\section*{Pressure, biaxial strain and the diffusion mechanism: limits and scaling}

Two derivatives of a dopant diffusivity, one with pressure and one with biaxial strain, combine into a volume in which the defect relaxation cancels. What remains has the sign of the mechanism, vacancy or interstitial, as long as the migration anisotropy is smaller than an atomic volume.

\subsection*{Conventions and derivation}

The crystal is cubic, its free surface is (001), and $z$ is the surface normal. Stress $\sigma_{ij}$ and in-plane strain $\epsilon$ are positive in tension; pressure $p$ is positive in compression. $D$ is the diffusivity along $z$, with depth counted in lattice planes, so that elastic stretching of the length scale does not enter. Define
\begin{equation}
V^*=-kT\,\frac{\partial\ln D}{\partial p},\qquad
Q'=-kT\,\frac{\partial\ln D}{\partial\epsilon}.
\end{equation}

The premises are:
\begin{itemize}
\item One kind of defect carries the dopant and is in equilibrium with the surface.
\item The activation free energy is linear in stress, $G(\sigma)=G(0)-\sum_{ij}\sigma_{ij}V_{ij}$, with a constant volume tensor $V_{ij}$.
\item The prefactor of $D$, in lattice units, does not depend on stress.
\item Relaxation around the defect, averaged over its equivalent orientations, is isotropic with total volume $V^r$.
\end{itemize}

Forming a vacancy puts one atom on the surface, and the crystal grows by the atomic volume $\Omega$ along $z$. Forming an interstitial takes one atom from the surface. Migration along $z$ adds $V_\parallel$ along the path and $V_\perp$ in each transverse direction. Hence
\begin{equation}
V_{xx}=V_{yy}=\tfrac13V^r+V_\perp,\qquad
V_{zz}=\pm\Omega+\tfrac13V^r+V_\parallel ,
\end{equation}
with plus for vacancies and minus for interstitials.

Pressure works on the trace. A film with a free surface has $\sigma_{xx}=\sigma_{yy}=Y\epsilon$ and $\sigma_{zz}=0$, so strain works on $V_{xx}+V_{yy}$. With $A=V_\parallel-V_\perp$ and $R=V^r+3V_\perp$,
\begin{equation}
V^*=\pm\Omega+A+R,\qquad Q'=-\tfrac23\,Y R .
\end{equation}
Eliminating $R$ gives the Aziz relation,
\begin{equation}
S\equiv V^*+\frac32\frac{Q'}{Y}=\pm\Omega+(V_\parallel-V_\perp).
\end{equation}

The biaxial modulus follows from $\sigma_{zz}=0$, which requires $\epsilon_{zz}=-2C_{12}\epsilon/C_{11}$:
\begin{equation}
Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\end{equation}

\subsection*{Dimensional analysis}

$V^*$ is a volume, $Q'$ an energy and $Y$ an energy per volume. Dividing by $\Omega$ leaves
\begin{equation}
\frac{V^*}{\Omega}+\frac32\,\frac{Q'}{Y\Omega}=\pm1+\frac{A}{\Omega}.
\end{equation}
Dimensions fix the groups but not the factor $3/2$. That factor comes from counting: strain stresses two of the three directions in which the relaxation acts. Finite loads add the groups $p\Omega/kT$ and $Y\epsilon\Omega/kT$.

\subsection*{The model used for numbers}

The setting is a dopant in silicon, such as arsenic, at 1100 K and static pressures of 1 to 3 GPa. The compiled elastic constants are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018); the model uses them at the anneal temperature. They give $Y=$ 180 GPa. The atomic volume is assumed to be 20 \AA$^3$. The defect volumes below are assumed too, so the results describe the model and not measured arsenic diffusion.

\begin{center}
\begin{tabular}{lccc}
Assumed volume (\AA$^3$) & $V^r$ & $V_\parallel$ & $V_\perp$\\
vacancy & −8 & 2 & 1\\
interstitial & 15 & 1 & 1
\end{tabular}
\end{center}

The two mechanisms then have these derivatives:

\begin{center}
\begin{tabular}{lccc}
 & $V^*$ (\AA$^3$) & $Q'$ (eV) & $S$ (\AA$^3$)\\
vacancy & 16.0 & 3.75 & 21.0\\
interstitial & −2.00 & −13.5 & −20.0
\end{tabular}
\end{center}

\subsection*{Relaxation and anisotropy}

\textbf{Relaxation $R$.} For $|R|\ll|S|$, $V^*=S+R$ is close to $S$, and pressure alone shows the mechanism. For $|R|\gg|S|$,
\begin{equation}
\frac{Q'}{YV^*}=-\frac23\,\frac{1}{1+S/R}\simeq-\frac23\left(1-\frac SR\right),
\end{equation}
and the mechanism sits in the small correction. The crossover is $|R|=|S|$. In the model interstitial $R$ nearly cancels $S$: $V^*$ is −2.00 \AA$^3$ although $S$ is −20.0 \AA$^3$.

\textbf{Anisotropy $A$.} For $|A|\ll\Omega$, $S$ is $\pm\Omega$ with correction $A$. For $|A|\gg\Omega$, $S$ is $A$ with correction $\pm\Omega$. The crossover is $|A|=\Omega$; below it the sign of $S$ identifies the mechanism.

\subsection*{Stiffness and temperature}

\textbf{Stiffness.} With $x=C_{12}/C_{11}$, $Y=C_{11}(1-x)(1+2x)$. The limits are $Y\simeq C_{11}(1+x)$ for small $x$ and $Y\simeq3C_{11}(1-x)[1-\tfrac23(1-x)]$ near $x=1$. The forms $C_{11}(1+x)$ and $3C_{11}(1-x)$ cross at $x=1/2$; the compiled constants give $x=$ 0.386. At fixed volumes $Q'$ scales with $Y$, so $S$ does not change.

\textbf{Temperature.} If depth is measured in laboratory lengths, $D$ gains the factor $(1+\epsilon_{zz})^2$. Under pressure $\epsilon_{zz}=-p/(C_{11}+2C_{12})$, and in the film it is $-2C_{12}\epsilon/C_{11}$. The two contributions to $S$ add up to
\begin{equation}
\delta S=\frac{2kT}{C_{11}+2C_{12}}+\frac{6kT\,C_{12}}{C_{11}Y}=\frac{2kT}{C_{11}-C_{12}} .
\end{equation}
Here $\delta S$ is 0.299 \AA$^3$, or 1.49\,\% of $\Omega$. It would equal $\Omega$ at $kT=\Omega(C_{11}-C_{12})/2$, which is 67.0 times the anneal temperature. Below this crossover $\delta S$ is a correction to $\Omega$; above it, it is the larger term. The sections below return to depth in lattice planes.

\subsection*{Pressure and strain with one mechanism}

Integration at constant $V^*$ gives $D(p)/D(0)=e^{-u}$ with $u=pV^*/kT$. For small $|u|$ this is $1-u+u^2/2$; for large $|u|$ the full exponential is needed. The crossover pressure is $kT/|V^*|$:
\begin{itemize}
\item Vacancy: 0.949 GPa, below the whole pressure window. $D$ falls to 0.349 of its zero-pressure value at 1 GPa and to 0.0424 at 3 GPa.
\item Interstitial: 7.59 GPa, above the window. $D$ rises by a factor of 1.48 at 3 GPa.
\end{itemize}
Strain follows the same rule with $u=Q'\epsilon/kT$, and the crossover strain is $kT/|Q'|$. It is 2.53\,\% for the vacancy and 0.702\,\% for the interstitial.

\subsection*{Two mechanisms in parallel}

Let $D=D_V+D_I$, with interstitial share $f=D_I/D$. Logarithmic derivatives of a sum are weighted means, so
\begin{equation}
S=(1-f)S_V+fS_I .
\end{equation}
For $f\to0$ the correction to $S_V$ is $-f(S_V-S_I)$; for $f\to1$ the correction to $S_I$ is $(1-f)(S_V-S_I)$. With $S_V>0>S_I$ the sign changes at $f=S_V/(S_V-S_I)$, here 0.512.

The share itself moves with pressure. With $\Delta V=V^*_V-V^*_I$ and zero-pressure share $f_0$,
\begin{equation}
f(p)=\left[1+\frac{1-f_0}{f_0}\,e^{-p\Delta V/kT}\right]^{-1}.
\end{equation}
For $\Delta V>0$ the two regimes are
\begin{align}
V^*(p)&\simeq V^*(0)-f_0(1-f_0)\frac{(\Delta V)^2}{kT}\,p && (p\Delta V\ll kT),\\
V^*(p)&\simeq V^*_I+\Delta V\,\frac{1-f_0}{f_0}\,e^{-p\Delta V/kT} && (p\to\infty).
\end{align}
The mechanisms contribute equally at
\begin{equation}
p_\times=\frac{kT}{\Delta V}\ln\frac{1-f_0}{f_0}.
\end{equation}
For an assumed $f_0=$ 0.1, $p_\times=$ 1.85 GPa, inside the window. The scale $kT/\Delta V$ is 0.844 GPa, so the small-pressure expansion does not cover the window. Strain gives the analogous crossover $\epsilon_\times=kT\ln[(1-f_0)/f_0]/(Q'_V-Q'_I)$, here 1.21\,\% in tension.

If both derivatives are taken at the same pressure, with a small biaxial strain added to the pressure, the model gives:

\begin{center}
\begin{tabular}{cccc}
$p$ (GPa) & $f$ & $V^*$ (\AA$^3$) & $S$ (\AA$^3$)\\
0 & 0.1 & 14.2 & 16.9\\
1 & 0.27 & 11.2 & 10.1\\
2 & 0.54 & 6.2 & -1.3\\
3 & 0.80 & 1.7 & -11.6
\end{tabular}
\end{center}

$S$ changes sign between 1 and 2 GPa.

Inserting $f(p)$ into the weighted means gives $S$ and $V^*$ as continuous functions of pressure, plotted here for $f_0=$ 0.1 at 1100 K with the assumed defect volumes. $S$ passes through zero close to $p_\times$, where the dominant mechanism changes, whereas $V^*$ falls but stays positive up to 3 GPa.

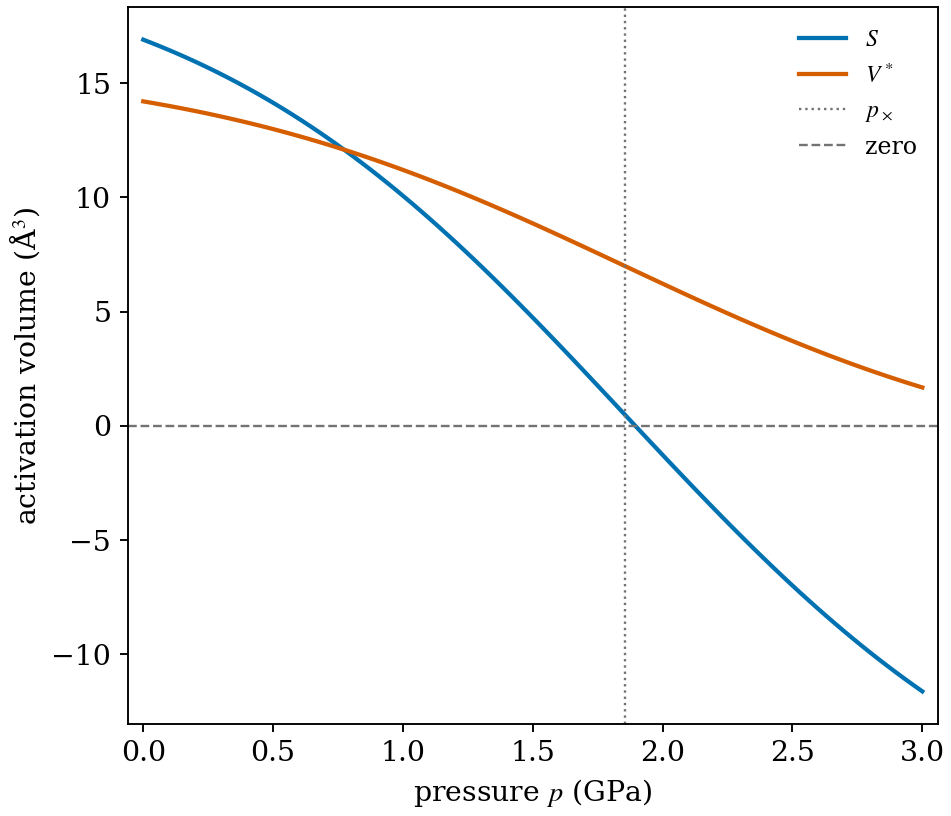

\textbf{Consequence for data analysis.} A straight line through $\ln D$ at $p_1$ and $p_2$ returns the mean of $V^*(p)$ over the interval,
\begin{equation}
\overline{V^*}=V^*_V-\frac{kT}{p_2-p_1}\ln\frac{1-f_0+f_0e^{p_2\Delta V/kT}}{1-f_0+f_0e^{p_1\Delta V/kT}} .
\end{equation}
Between 1 and 3 GPa this is 6.30 \AA$^3$, against 14.2 \AA$^3$ at zero pressure. Combined with $Q'$ from a film at zero pressure and small strain, it gives an apparent $S$ of 9.00 \AA$^3$. The mixing rule would turn this into an interstitial share of 0.293, more than twice the true $f_0$. Both derivatives therefore have to refer to the same state of stress.

\subsection*{Anneal time}

Surface equilibrium takes time. Take a film of thickness $L$ with one mechanism, an impermeable back interface and no defect sources or sinks inside. A small stress is applied at $t=0$ to a film that was in equilibrium. The surface defect concentration adjusts at once, and the change diffuses inwards with defect diffusivity $D_d$. At the back interface a fraction $g(t)$ of the full change has arrived:
\begin{equation}
g=1-\frac4\pi\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\,e^{-(2n+1)^2t/\tau},\qquad
\tau=\frac{4L^2}{\pi^2D_d}.
\end{equation}
The formation terms $\pm\Omega$ and $V^r$ are both multiplied by $g$, while migration responds at once. $V^r$ still cancels, and for the momentary $D$ at the back interface
\begin{equation}
S(t)=\pm g(t)\,\Omega+A .
\end{equation}
The limits are
\begin{equation}
g\simeq2\,\mathrm{erfc}\!\left(\frac{L}{2\sqrt{D_dt}}\right)\ (t\ll\tau),\qquad
g\simeq1-\frac4\pi e^{-t/\tau}\ (t\gg\tau).
\end{equation}
At $t=\tau$ the two forms give 0.533 and 0.532, which makes $\tau$ the crossover. For $t\ll\tau$, $S$ reduces to $A$ and carries no information on the sign of $\pm\Omega$. With an assumed $L=$ 100 nm and $D_d=$ 10000 nm$^2$/s, $\tau$ is 0.405 s, and $g$ reaches 99\,\% after $t=\tau\ln\frac{4}{\pi(1-g)}=$ 1.96 s.

\subsection*{Crossovers at a glance}

\begin{center}
\begin{tabular}{lll}
Parameter & Crossover & What changes\\
relaxation & $|R|=|S|$ & whether $V^*$ alone shows the mechanism\\
anisotropy & $|A|=\Omega$ & whether the sign of $S$ does\\
temperature & $2kT=\Omega(C_{11}-C_{12})$ & weight of the length-scale term\\
pressure & $p=kT/|V^*|$ & linear to exponential response\\
pressure, mixed & $p=p_\times$ & dominant mechanism\\
time & $t=\tau$ & frozen to equilibrated defects
\end{tabular}
\end{center}